Dear colleague,

A mode-locked laser with a saturable absorber can emit pulses of constant energy, or a pulse train whose energy is itself modulated. The second state is Q-switched mode locking. The boundary between them follows from two coupled equations, one for the pulse energy and one for the gain. I derive it below, first for a plain absorber and inverse saturable absorption together, and then apply it to a VECSEL with a very small gain saturation energy.

1. Premises and conventions

One pulse circulates with round-trip time T_R. The gain chip and the absorber mirror are the two ends of a linear cavity, so the pulse meets each of them once per round trip. E is the pulse energy inside the cavity, and E_p is its stationary value. All gain and loss coefficients refer to power and to one round trip:

g = gain coefficient,
l = constant loss, output coupling included,
Q(E) = loss in the absorber mirror, which depends on the pulse energy.

I assume the following.

(a) The coefficients g, l and Q, the ratio E/E_L and the ratio T_R/τ_L are all small compared with 1. Changes per round trip are then small, and the round-trip number n = t/T_R may be treated as continuous. Here τ_L is the gain recovery time and E_L the gain saturation energy, defined so that extracting an energy U lowers g by U/E_L.

(b) The absorber is slow: it does not recover during the pulse. It recovers fully before the next pulse.

(c) The pulse shape and duration stay fixed while the energy fluctuates, and the pump is constant.

(d) The beam has a uniform fluence over an area A_L on the gain chip and A_A on the absorber. With saturation fluences F_L and F_A, the saturation energies are E_L = F_L A_L and E_A = F_A A_A.

2. The loss in the absorber mirror

Let u be the part of the pulse energy that has already arrived. The unsaturated absorber has the loss coefficient ΔR, its modulation depth. Without recovery, this coefficient falls as ΔR exp(−u/E_A). The energy lost by the whole pulse is the integral over u from 0 to E, which is ΔR E_A [1 − exp(−E/E_A)]. Division by E gives the fractional loss.

Inverse saturable absorption, for instance two-photon absorption at fixed pulse duration, adds a loss proportional to the fluence. I write it as F/F₂, where F = E/A_A. With E₂ = F₂ A_A this is E/E₂. Together,

Q(E) = ΔR (E_A/E) [1 − exp(−E/E_A)] + E/E₂.   (1)

The plain absorber is the case 1/E₂ = 0.

3. The two rate equations

In one round trip the pulse energy changes by the net gain times E. The pulse extracts the energy gE from the gain chip, to first order in g, and so lowers the gain by gE/E_L. Between pulses the gain relaxes towards its small-signal value g₀. With r = T_R/τ_L,

dE/dn = [g − l − Q(E)] E,   (2)
dg/dn = r (g₀ − g) − gE/E_L.   (3)

In the stationary state both right-hand sides vanish:

g = l + Q(E_p),   g₀ = g [1 + E_p/(r E_L)].   (4)

4. Linearisation

Set E = E_p (1 + x) and let the gain be its stationary value plus y, with x and y small. Define

e = E_p/E_L,   κ = −E_p Q′(E_p).

The number e is the fraction of the gain removed by one pulse. The number κ measures how strongly the loss drops when the pulse energy rises. In equation (2) the bracket is zero in the stationary state, so only its variation contributes. To first order,

dx/dn = κx + y,
dy/dn = −e g x − (r + e) y.   (5)

Solutions proportional to exp(λn) require

λ² + (r + e − κ) λ + [e g − κ(r + e)] = 0.   (6)

Both roots of a real quadratic λ² + bλ + c have negative real parts exactly when b > 0 and c > 0. Stability therefore needs two conditions:

κ < r + e,   (7)
κ(r + e) < e g.   (8)

Differentiating equation (1), with S = E_p/E_A, gives

κ = (ΔR/S) [1 − (1 + S) exp(−S)] − E_p/E₂.   (9)

Condition (8) becomes more transparent when g = l + Q(E_p) is inserted. From (1) and (9),

Q(E_p) − κ = ΔR exp(−S) + 2E_p/E₂,

so that (8) is equivalent to

κr < e [l + ΔR exp(−S) + 2E_p/E₂].   (10)

5. The strongly saturated absorber

For S ≫ 1 the term (1 + S) exp(−S) in (9) can be dropped, which leaves

κ = ΔR E_A/E_p − E_p/E₂.   (11)

If in addition r is small enough to be dropped, condition (7) reads κ < e, or

ΔR E_A/E_p < E_p/E_L + E_p/E₂.

Multiplying by E_p and solving for E_p² gives

E_p² > E_A ΔR / (1/E_L + 1/E₂).   (12)

Without inverse saturable absorption, 1/E₂ = 0 and this becomes

E_p² > E_L E_A ΔR.   (13)

These are the stability criteria. In the same limit the constant term of (6) is e(l + 2E_p/E₂), which is positive, so condition (8) holds. Just below the threshold the coefficient of λ in (6) is slightly negative while the constant term stays positive. The roots are then complex with a positive real part, and the pulse energy performs a growing oscillation. This is the onset of Q-switched mode locking.

The signs show how each effect acts. A rise in pulse energy bleaches the absorber and lowers the loss, which drives the perturbation. The same rise depletes the gain and, through E₂, raises the loss. Both oppose the perturbation, and their inverse energies add.

6. What survives without dropping terms

In a VECSEL you should not drop r without checking, and the threshold may lie where the absorber is not strongly saturated. The criteria can still be used, as sufficient conditions, under one further premise:

r ≤ l, that is, τ_L ≥ T_R/l.   (14)

The gain recovery time must be at least as long as T_R/l, the time in which the loss l alone would reduce the pulse energy by a factor 1/exp(1).

For the proof, note that

1 − (1 + S) exp(−S) = ∫₀^S s exp(−s) ds.   (15)

The integral is smaller than 1, because it reaches 1 when its upper limit goes to infinity and its integrand is positive. Hence the full κ of (9) is smaller than the approximate κ of (11). If E_p satisfies (12), then κ < e. Condition (7) follows because r is positive. Condition (10) follows too, since

κr < e r ≤ e l < e [l + ΔR exp(−S) + 2E_p/E₂].

So (12) together with (14) guarantees stability for any degree of saturation, within premises (a) to (d).

The integral in (15) has a second bound. Since exp(−s) < 1 for s > 0, it is smaller than S²/2. Therefore

κ < ΔR E_p/(2E_A) − E_p/E₂.

The right-hand side is at most e = E_p/E_L whenever

E_L ≤ 2E_A/ΔR.   (16)

In that case κ < e at every pulse energy, and the argument just given applies again. With (14) and (16) fulfilled, no stationary pulse energy covered by the premises is unstable. A sufficiently small gain saturation energy thus removes the Q-switching instability of this model altogether.

7. An InGaAs VECSEL in numbers

Take a model InGaAs VECSEL with a round-trip time of 50 ps, which is a repetition rate of 20.0 GHz, and an intracavity pulse energy of 500 pJ. All other input values are assumed parameters of the model:

gain chip: saturation fluence 0.05 mJ/cm², spot radius 80 µm, recovery time 3 ns;
absorber: saturation fluence 0.005 mJ/cm², spot radius 20 µm, modulation depth 1 %;
inverse saturable absorption: F₂ = 50 mJ/cm²;
constant loss: l = 2 %.

With areas πw² for the uniform spots, the energies are

E_L = 10.1 nJ,
E_A = 62.8 pJ,
E₂ = 628 nJ.

First check the premises. One pulse removes the fraction e = 0.0497 of the gain, the recovery ratio is r = 0.0167, and the stationary gain is g = 0.0221. All three are below one tenth. The time T_R/l is 2.50 ns, shorter than the assumed recovery time, so (14) holds. By (4), the pump must supply a small-signal gain of g₀ = 0.0879.

The plain criterion (13) gives the threshold

√(E_L E_A ΔR) = 79.5 pJ.

With inverse saturable absorption, (12) gives 78.8 pJ. The reduction is 0.79 %. It is this small because the threshold changes by the factor 1/√(1 + E_L/E₂), and here E_L is far below E₂.

The chosen pulse energy exceeds the relaxed threshold by a factor of 6.34, so the pulse train is stable. As a direct check with the full absorber, (9) gives κ = 4.57 × 10⁻⁴, to be compared with r + e = 0.0664 in (7). For (8), κ(r + e) = 3.03 × 10⁻⁵ is to be compared with e g = 0.00110. Both inequalities hold.

At the operating point S = 7.96, so the absorber is strongly saturated. At the threshold, E_p/E_A is just 1.25, so there (12) serves as a sufficient condition and does not mark an actual onset of instability. Condition (16) settles what happens below it: 2E_A/ΔR = 12.6 nJ, which is larger than E_L. For this model VECSEL, Q-switched mode locking is therefore absent at every stationary pulse energy within the premises, below the threshold as well as above it.

The full κ of (9) stays below e over the whole plotted range, whereas the strongly saturated form (11) crosses e at the threshold of 78.8 pJ and merges with the full κ only at higher energies. The curves show both forms of κ, together with e, against the stationary pulse energy E_p, with E_L = 10.1 nJ, E_A = 62.8 pJ, E₂ = 628 nJ and ΔR = 1 % held fixed.

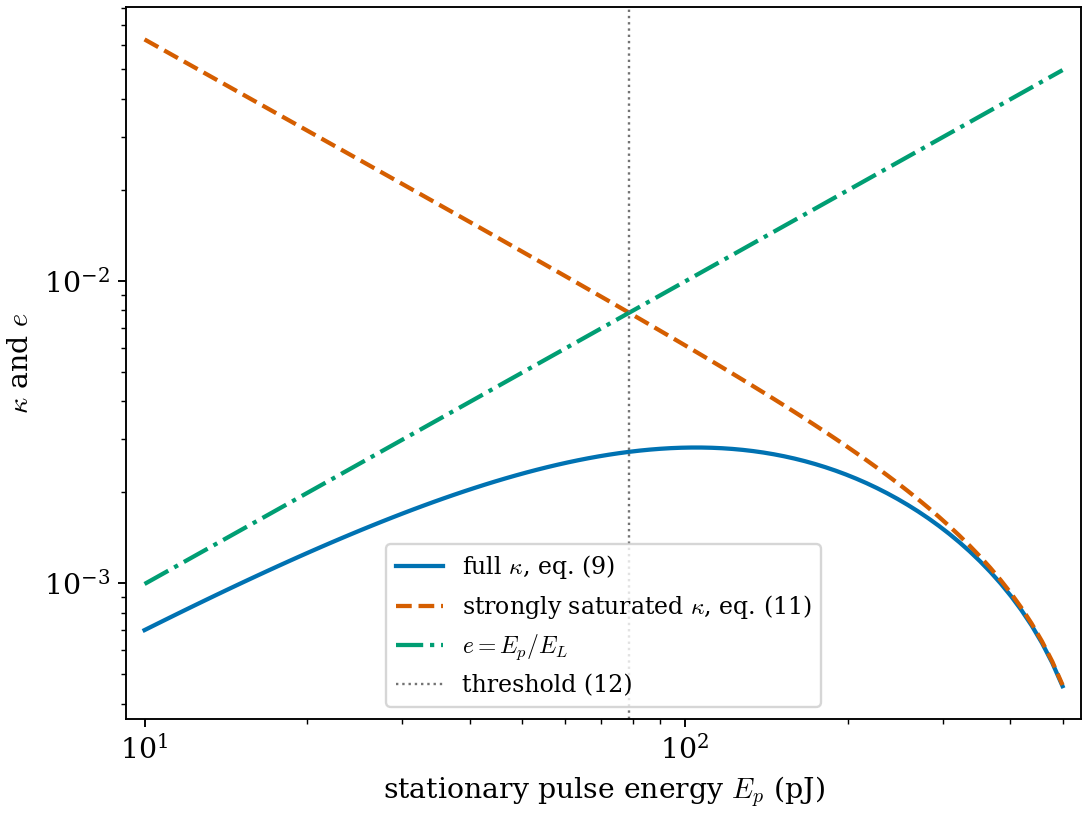

